Density and energy from non-orthogonal orbitals: why σ⁻¹, and why a tail of −s/2 in one case and −s in the other?

Question

I have occupied orbitals φ_i = Σ_μ χ_μ T_μi that are linearly independent but not orthogonal, so their overlap matrix σ = TᵀST is not the unit matrix. I want the electron density and the Hartree–Fock energy of their Slater determinant. Can I put P = 2Tσ⁻¹Tᵀ into the energy expression for orthonormal orbitals, and if so, how is that proved?

A second thing puzzles me. For two orbitals with overlap s, symmetric orthogonalisation gives each orbital a first-order tail −s/2 on its neighbour, whereas the dual orbitals get a tail −s. How can both belong to the same state? I would like to see this worked out for the two 1s orbitals of triplet H₂, where I am also unsure about the factor 2.

Answer

Yes, for a closed shell. Each spin contributes a matrix Tσ⁻¹Tᵀ to the density matrix, so the factor is 2 when both spins occupy the same orbitals, and 1 for your triplet. The proof has three parts. Mixing the occupied orbitals multiplies the determinant by a number; one particular mixing makes them orthonormal; and the density of that orthonormal set, written in terms of T, contains σ⁻¹. The two kinds of tail then turn out to be two ways of factorising σ⁻¹.

1. Premises and conventions

I use atomic units, with lengths in bohr and energies in hartree. There are N ≥ 2 electrons and fixed nuclei of charges Z_A, with the non-relativistic Hamiltonian

H = Σ_k ĥ(k) + Σ_(k<l) 1/r_kl + V_nn,
ĥ = −½∇² − Σ_A Z_A/r_A.   (1)

Here r_kl is the distance between electrons k and l, r_A is the distance of an electron from nucleus A, and V_nn is the repulsion of the nuclei.

The basis consists of M real, linearly independent functions χ_μ of finite norm and finite kinetic energy. Its integrals are

S_μν = ⟨χ_μ|χ_ν⟩,
h_μν = ⟨χ_μ|ĥ|χ_ν⟩,
(μν|κλ) = ∫∫ χ_μ(r₁)χ_ν(r₁) (1/r₁₂) χ_κ(r₂)χ_λ(r₂) d³r₁ d³r₂.

For a real column v, the number vᵀSv is the squared norm of Σ_μ v_μ χ_μ. By linear independence it is positive unless v = 0, so S is positive definite.

Each spin orbital is a real spatial orbital times one of the orthonormal spin functions α and β. The n occupied orbitals of one spin are

φ_i = Σ_μ χ_μ T_μi,   i = 1, …, n,

where the real M × n matrix T has linearly independent columns. The two spins may have different matrices T^α and T^β, with n^α + n^β = N. I drop the spin label in statements that hold for each spin separately. A closed shell means T^α = T^β. A spin with no electrons contributes zero to the sums below and a factor 1 to the products of determinants.

The orbitals need not be normalised, orthogonal, or solutions of the Hartree–Fock equations. With x = (r, ω) standing for position and spin, and ψ_1, …, ψ_N for the occupied spin orbitals, the state is

Φ = (N!)^(−1/2) det[ψ_k(x_l)].   (2)

2. The occupied overlap matrix can be inverted

The overlaps of the occupied orbitals of one spin form the symmetric n × n matrix

σ_ij = ⟨φ_i|φ_j⟩,   σ = TᵀST.   (3)

For v ≠ 0 the column Tv is non-zero, because the columns of T are independent. Hence vᵀσv = (Tv)ᵀS(Tv) > 0, and σ is positive definite.

By the spectral theorem, σ has orthonormal eigenvectors and positive eigenvalues. Any real power of σ is defined by keeping the eigenvectors and raising the eigenvalues to that power. In particular σ⁻¹ and σ^(−1/2) exist, both are symmetric and positive definite, and the square of σ^(−1/2) is σ⁻¹.

3. Mixing the orbitals rescales the determinant

Replace T by T′ = TA, where A is any real non-singular n × n matrix. The new orbitals are φ′_j = Σ_i φ_i A_ij. Allow one such matrix for each spin.

Arrange the values ψ_k(x_l) with the electrons l as rows and the orbitals k as columns, the α orbitals first. The mixing multiplies this array from the right by a block-diagonal matrix with blocks A^α and A^β. The determinant of a product is the product of the determinants, so

Φ[T′] = det A^α · det A^β · Φ[T].   (4)

The factor is a non-zero number, independent of the electron coordinates. The two determinants therefore describe the same state.

Now choose A = σ^(−1/2). This is symmetric (Löwdin) orthogonalisation, and I call the resulting orbitals c_i and their coefficient matrix C:

C = Tσ^(−1/2),
CᵀSC = σ^(−1/2) σ σ^(−1/2) = 1.   (5)

The c_i of one spin are orthonormal by (5), and spin orbitals of opposite spin are orthogonal through their spin functions. Since det σ^(−1/2) = (det σ)^(−1/2), equation (4) gives

Ψ ≡ Φ[C] = Φ[T] / √(det σ^α · det σ^β).   (6)

Every normalised expectation value in the state Φ[T] can thus be calculated with the orthonormal set.

4. Norm and densities of the orthonormal determinant

Call the orthonormal spin orbitals u_1, …, u_N. Expanding the determinant gives a sum over the permutations Q of 1, …, N:

Ψ = (N!)^(−1/2) Σ_Q sgn(Q) u_Q(1)(x_1) ⋯ u_Q(N)(x_N).

A product of two factors Ψ is a double sum over permutations Q and Q′. Integrating over x_l, which includes summing over its spin, gives 1 if Q(l) = Q′(l) and 0 otherwise. We need three cases.

First, integrate over all N coordinates. The surviving terms have Q′ = Q. There are N! of them, each equal to 1/N!, so Ψ is normalised. By (6), the original determinant has the squared norm

⟨Φ[T]|Φ[T]⟩ = det σ^α · det σ^β.   (7)

Second, leave the first coordinate open. Two permutations that agree in N − 1 places agree in the last place too, so again Q′ = Q. Each orbital stands in the first place in (N − 1)! permutations. The one-particle density matrix, normalised to N, is therefore

γ(x, x′) ≡ N ∫ Ψ(x, x_2, …) Ψ(x′, x_2, …) dx_2 ⋯ dx_N
= Σ_k u_k(x) u_k(x′).   (8)

Third, leave the first two coordinates open. Now Q′ is either Q itself or Q with its first two entries exchanged, and the exchange reverses the sign. Each ordered pair of different orbitals k, l stands in the first two places in (N − 2)! permutations. The pair density, normalised to N(N − 1), is

Γ(x_1, x_2) ≡ N(N − 1) ∫ Ψ² dx_3 ⋯ dx_N
= Σ_(k≠l) [u_k(x_1)² u_l(x_2)² − u_k(x_1)u_k(x_2) u_l(x_1)u_l(x_2)].

The bracket vanishes for k = l, so these terms may be added to the sum. Both double sums then factorise, and

Γ(x_1, x_2) = γ(x_1, x_1) γ(x_2, x_2) − γ(x_1, x_2)².   (9)

Because Ψ is antisymmetric, the N one-electron terms of (1) have equal expectation values, and so do the N(N − 1)/2 pair terms. With the normalisations of γ and Γ this gives

E = ∫ [ĥ γ(x, x′)]_(x′=x) dx + ½ ∫∫ Γ(x_1, x_2)/r₁₂ dx_1 dx_2 + V_nn,   (10)

where ĥ acts on x before x′ is set equal to x. By (9) and (10), γ determines the energy.

5. The density matrix in terms of T

Split the sum (8) by spin:

γ(x, x′) = γ^α(r, r′) α(ω)α(ω′) + γ^β(r, r′) β(ω)β(ω′).

For each spin, the spatial part is

γ(r, r′) = Σ_i c_i(r) c_i(r′) = Σ_μν χ_μ(r) D_μν χ_ν(r′),

with D = CCᵀ. Inserting (5) joins the two inverse square roots:

D = Tσ^(−1/2) σ^(−1/2)Tᵀ = Tσ⁻¹Tᵀ.   (11)

The electron density is γ(x, x) summed over spin:

ρ(r) = Σ_μν P_μν χ_μ(r) χ_ν(r),   P = D^α + D^β.   (12)

For a closed shell the two matrices are equal, and

P = 2Tσ⁻¹Tᵀ.   (13)

The invariance under mixing can be read off directly. For T′ = TA we have σ′ = AᵀσA and (σ′)⁻¹ = A⁻¹σ⁻¹(Aᵀ)⁻¹. Therefore

D′ = TA A⁻¹σ⁻¹(Aᵀ)⁻¹ AᵀTᵀ = D.   (14)

This step uses the existence of A⁻¹ and does not require A to be orthogonal. It covers rescaling an orbital, adding a multiple of one occupied orbital to another of the same spin, and rotating the set.

Three further identities follow from TᵀST = σ and the cyclic property of the trace:

DST = Tσ⁻¹σ = T,
DSD = Tσ⁻¹σσ⁻¹Tᵀ = D,
tr(DS) = tr(σ⁻¹σ) = n.   (15)

The second gives (DS)² = DS, so each eigenvalue of DS, that is, each occupation number of one spin, is 0 or 1. The third shows that n of them equal 1 and that ρ integrates to N. For a closed shell they read PSP = 2P and tr(PS) = N.

There is also a converse to (14). By (11) each column of D is a combination of the columns of T, and by the first identity in (15) each column of T is a combination of the columns of D. So D and T have the same column space. Two occupied sets with the same D are then bases of the same space, and are related by a non-singular mixing. The matrix D specifies the occupied space, with no dependence on the basis chosen in it.

6. The energy

Insert (9) into (10) and carry out the spin sums. The one-electron term becomes Σ_μν P_μν h_μν = tr(Ph).

The first term of Γ becomes ρ(r₁)ρ(r₂). With (12), it gives the Coulomb energy

½ Σ_μνκλ P_μν P_κλ (μν|κλ).

In the second term of Γ, the cross product of the α and β parts of γ contains the spin overlap ⟨α|β⟩ = 0. What remains after the spin sums is γ^α(r₁, r₂)² + γ^β(r₁, r₂)². For each spin,

γ(r₁, r₂)² = Σ_μνκλ D_μκ D_νλ χ_μ(r₁)χ_ν(r₁) χ_κ(r₂)χ_λ(r₂).

Dividing by r₁₂ and integrating produces (μν|κλ) again. Collecting the terms,

E = tr(Ph) + ½ Σ_μνκλ [P_μν P_κλ − D^α_μκ D^α_νλ − D^β_μκ D^β_νλ] (μν|κλ) + V_nn.   (16)

For a closed shell, put D^α = D^β = P/2:

E[P] = tr(Ph) + ½ Σ_μνκλ [P_μν P_κλ − ½ P_μκ P_νλ] (μν|κλ) + V_nn.   (17)

This is the Hartree–Fock energy expression for orthonormal orbitals, unchanged in form. The non-orthogonality enters through the σ⁻¹ inside P. By (14), the energies (16) and (17) are invariant under any non-singular mixing within each spin. No expansion in the overlap has been made, so they hold for every linearly independent occupied set.

7. Dual orbitals

Instead of dividing σ⁻¹ into two square roots, attach all of it to one factor T. Define the dual orbitals d_i and their coefficient matrix W by

d_i = Σ_j φ_j (σ⁻¹)_ji,   W = Tσ⁻¹.   (18)

Then WᵀST = σ⁻¹σ = 1, which says

⟨d_i|φ_j⟩ = δ_ij.   (19)

Each dual is orthogonal to all the original orbitals except its own partner. Within the occupied space this property fixes the duals: if a set TB satisfies (19), then Bᵀσ = 1, and so B = σ⁻¹. The overlap matrix of the duals among themselves is WᵀSW = σ⁻¹, so they are orthonormal if and only if the original orbitals are.

Equation (11) now reads D = TWᵀ. The operator whose kernel is γ(r, r′) for one spin is therefore

D̂ = Σ_ij |φ_i⟩ (σ⁻¹)_ij ⟨φ_j| = Σ_i |φ_i⟩⟨d_i|,   (20)

and the closed-shell density operator is

P̂ = 2 Σ_i |φ_i⟩⟨d_i|.   (21)

By (19), D̂φ_j = φ_j. If a function f is orthogonal to all the φ_i, it is orthogonal to their combinations d_i, and D̂f = 0. Hence D̂ is the orthogonal projector onto the occupied space. Under a mixing T′ = TA, the duals change as W′ = W(Aᵀ)⁻¹, and the two changes cancel in TWᵀ.

The density of one spin is Σ_i φ_i(r)d_i(r). Each term integrates to 1 by (19), so this divides the density into n parts holding one electron each. The parts depend on the choice of T, while their sum is invariant.

To write the closed-shell energy in terms of orbitals, substitute P = 2TWᵀ = 2WTᵀ in (17) and carry out the sums over the basis:

E = 2 Σ_i ⟨d_i|ĥ|φ_i⟩ + Σ_ij [2(d_i φ_i|d_j φ_j) − (d_i φ_j|d_j φ_i)] + V_nn.   (22)

The round brackets are the two-electron integrals of section 1, taken over the orbitals shown. For σ = 1 we have d_i = φ_i. Thus (22) is the orthonormal formula with each bra orbital replaced by its dual.

8. The tails

From here on take each φ_i to be normalised. Then σ = 1 + Δ, where Δ has zeros on its diagonal and the overlaps s_ij = ⟨φ_i|φ_j⟩ elsewhere. By the tail of a new orbital i on φ_j I mean the coefficient of φ_j in it, for j ≠ i.

Suppose that all eigenvalues of Δ have magnitude below 1. The binomial series then converges for each eigenvalue, and so for the matrix:

σ^(−1/2) = 1 − ½Δ + (3/8)Δ² − …,
σ⁻¹ = 1 − Δ + Δ² − ….

Inserting these in (5) and (18) gives

c_i = φ_i − ½ Σ_(j≠i) s_ij φ_j + O(Δ²),
d_i = φ_i − Σ_(j≠i) s_ij φ_j + O(Δ²).   (23)

These are your two tails, −s/2 and −s. The squared norm of d_i is (σ⁻¹)_ii = 1 + O(Δ²), so normalising the duals would leave their first-order tails unchanged.

To see why both give the same density, take a set of kets T(1 + X) and a set of bras T(1 + Y), and require the two sets to be biorthonormal:

(1 + Y)ᵀ σ (1 + X) = 1.   (24)

Both outer factors must be non-singular. Solving for σ and inverting gives (1 + X)(1 + Y)ᵀ = σ⁻¹. The sum of ket times bra therefore has the coefficient matrix

T(1 + X)(1 + Y)ᵀTᵀ = Tσ⁻¹Tᵀ = D

for every solution of (24). If X and Y are of first order in the overlaps, the first-order part of (24) is

X + Yᵀ = −Δ.   (25)

For each pair of orbitals, the tail of ket i on φ_j and the tail of bra j on φ_i must add up to −s_ij. The condition fixes this sum and leaves its division free.

In symmetric orthogonalisation, bras and kets are the same functions and X = Y is symmetric, so each carries −s_ij/2. With duals, the kets are left unchanged, X = 0, so the bras carry the whole of −s_ij. Gram–Schmidt orthogonalisation of two orbitals is a third solution of (25), in which the first orbital has no tail and the second has the tail −s. In all three cases D = T(1 − Δ)Tᵀ to first order.

For two orbitals with overlap s, where |s| < 1, the matrix powers can be written in closed form. The matrix σ has rows (1, s) and (s, 1), eigenvectors (1, ±1)/√2 and eigenvalues 1 ± s. Raising the eigenvalues to the power −½ gives

c_1 = pφ_1 + qφ_2,   c_2 = qφ_1 + pφ_2,
p = ½[1/√(1 + s) + 1/√(1 − s)] = 1 + (3/8)s² + …,
q = ½[1/√(1 + s) − 1/√(1 − s)] = −s/2 − (5/16)s³ − ….   (26)

Raising them to the power −1 gives

d_1 = (φ_1 − sφ_2)/(1 − s²),
d_2 = (φ_2 − sφ_1)/(1 − s²).   (27)

The tail of a dual is −s/(1 − s²) = −s − s³ − …. For two orbitals, then, the first correction to either tail is of third order in s.

9. Two 1s orbitals in triplet H₂

Place protons A and B a distance R apart. As the model, assume that the two occupied orbitals are the unmodified 1s functions of the free atoms,

a = exp(−r_A)/√π,   b = exp(−r_B)/√π,

and take these two functions as the basis. Give both electrons spin α. Two electrons with spin projection 1 have total spin 1, so this determinant is a component of the triplet.

Here n^α = 2, n^β = 0, T is the 2 × 2 unit matrix, and σ = S with s = ⟨a|b⟩. Equations (11) and (12) give

P = D^α = σ⁻¹,
P_aa = P_bb = 1/(1 − s²),   P_ab = −s/(1 − s²).   (28)

There is no factor 2, because the β orbitals are empty. Formula (13) with these two orbitals would describe four electrons. The density is

ρ = (a² + b² − 2s·ab)/(1 − s²) = c_a² + c_b² = a·d_a + b·d_b,   (29)

where c_a, c_b, d_a and d_b are the orbitals (26) and (27) with φ_1 = a and φ_2 = b. On the plane midway between the nuclei a = b, and (29) reduces to 2a²/(1 + s). On that plane the density is the sum of the two atomic densities divided by 1 + s.

For the energy, write D for D^α. Since P = D, the bracket in (16) is D_μν D_κλ − D_μκ D_νλ. It vanishes if μ = λ or ν = κ. Four terms remain: two equal to det D, which multiply J = (aa|bb), and two equal to −det D, which multiply K = (ab|ab). With the prefactor ½,

E = tr(Dh) + (J − K) det D + 1/R.   (30)

From (28), det D = 1/(1 − s²), and by symmetry h_bb = h_aa. Hence

E = [2h_aa − 2s·h_ab + J − K]/(1 − s²) + 1/R.   (31)

The same result follows from the wavefunction itself, whose spatial part is [a(1)b(2) − b(1)a(2)]/√(2(1 − s²)). The electronic Hamiltonian has the diagonal element 2h_aa + J in either product and the element 2s·h_ab + K between the two products. Their difference, divided by 1 − s², is the first term of (31).

Each 1s function is an eigenfunction of the kinetic energy plus the attraction of its own nucleus, with eigenvalue −½. Defining j = ⟨a|1/r_B|a⟩ and k = ⟨a|1/r_A|b⟩, we get

h_aa = −½ − j,   h_ab = −s/2 − k.

Insert these in (31). The terms coming from the eigenvalue −½ add up to −(1 − s²)/(1 − s²) = −1, the energy of two separate atoms, and

E = −1 + 1/R + (J − K − 2j + 2sk)/(1 − s²).   (32)

The two-centre integrals over these functions are the Heitler–London integrals, with Sugiura's formula for K:

s = exp(−R)(1 + R + R²/3),
j = 1/R − exp(−2R)(1 + 1/R),
k = exp(−R)(1 + R),
J = 1/R − exp(−2R)(1/R + 11/8 + 3R/4 + R²/6),
K = (1/5) exp(−2R)(25/8 − 23R/4 − 3R² − R³/3) + (6/(5R)) [s²(γ_E + ln R) + s′² Ei(−4R) − 2ss′ Ei(−2R)].

In the last line s′ = exp(R)(1 − R + R²/3), γ_E is Euler's constant, and Ei(−y) for y > 0 is minus the integral of exp(−t)/t from y to infinity.

Now take R = 3 bohr. The overlap is s = 0.3485, and the other integrals, in hartree, are

j = 0.33003,   k = 0.19915,
J = 0.31980,   K = 0.05851,
h_aa = -0.83003,   h_ab = -0.37340.

The symmetrically orthogonalised orbital and the dual orbital belonging to atom A are

c_a = 1.050 a − 0.1889 b,
d_a = 1.138 a − 0.3967 b.

Their tails, −0.189 and −0.397, have the first-order values −s/2 = −0.174 and −s = −0.349. At the midpoint of the bond, each form of (29) gives a density of 0.0235 electrons per bohr³, against 0.0317 for the sum of the two atomic densities.

To display the invariance, form σ and D from (3) and (11) for four different occupied sets, and evaluate (30) for each:

• The atomic orbitals a and b: det σ = 0.8785, E = -0.962556 hartree.
• The orthonormal orbitals c_a and c_b: det σ = 1.0000, E = -0.962556 hartree.
• The duals d_a and d_b, used as occupied orbitals: det σ = 1.1383, E = -0.962556 hartree.
• The unnormalised mixtures a − b and 2a + b: det σ = 7.9069, E = -0.962556 hartree.

The squared norm of the determinant, det σ, changes from set to set, and the energy stays the same. In this model the triplet lies 1.02 eV above two separate atoms.

Finally, suppose σ⁻¹ were left out, so that TTᵀ, here the unit matrix, took the place of D. The density a² + b² would still integrate to 2. The occupation numbers, however, would be the eigenvalues of S, namely 1 + s = 1.349 and 1 − s = 0.6515, whereas (15) requires each to be 0 or 1. Equation (30) would give −1 + 1/R + J − K − 2j = -1.065428 hartree, which is 1.78 eV below the separate atoms. At this distance, leaving out σ⁻¹ reverses the sign of the model's interaction energy.

The energies with and without σ⁻¹ lie on opposite sides of the separate-atom value at every distance plotted. Both curves are (30) for the unmodified 1s orbitals a and b, drawn against R and measured from the energy of two separate atoms: the correct D gives a repulsion, while TTᵀ gives a spurious attraction. They approach each other at large R, where the overlap s dies away and σ tends to the unit matrix.

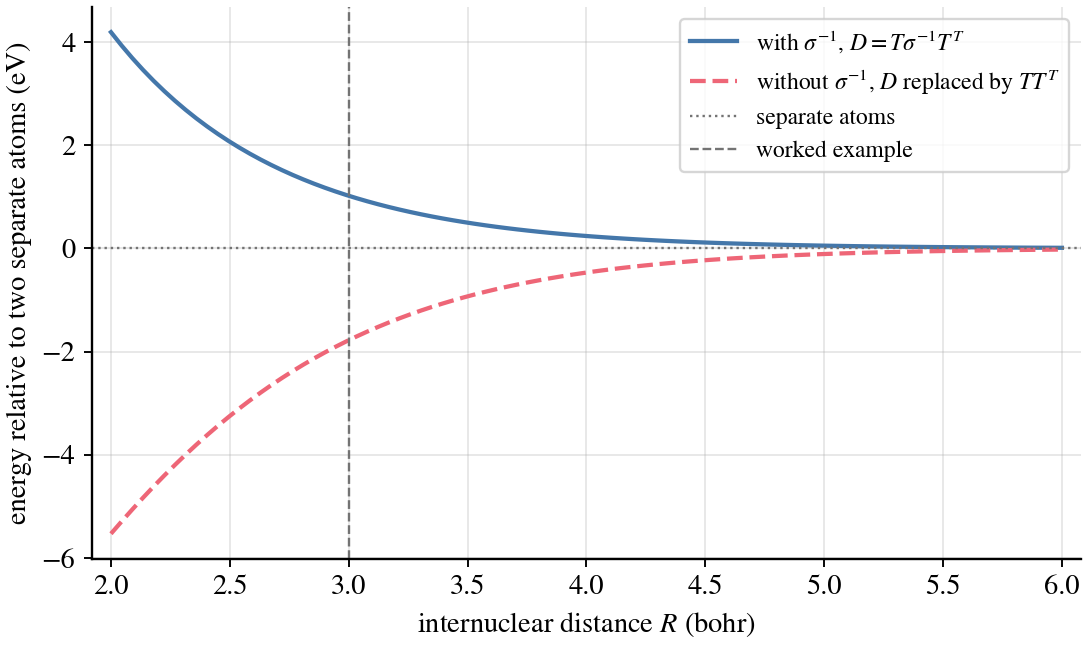

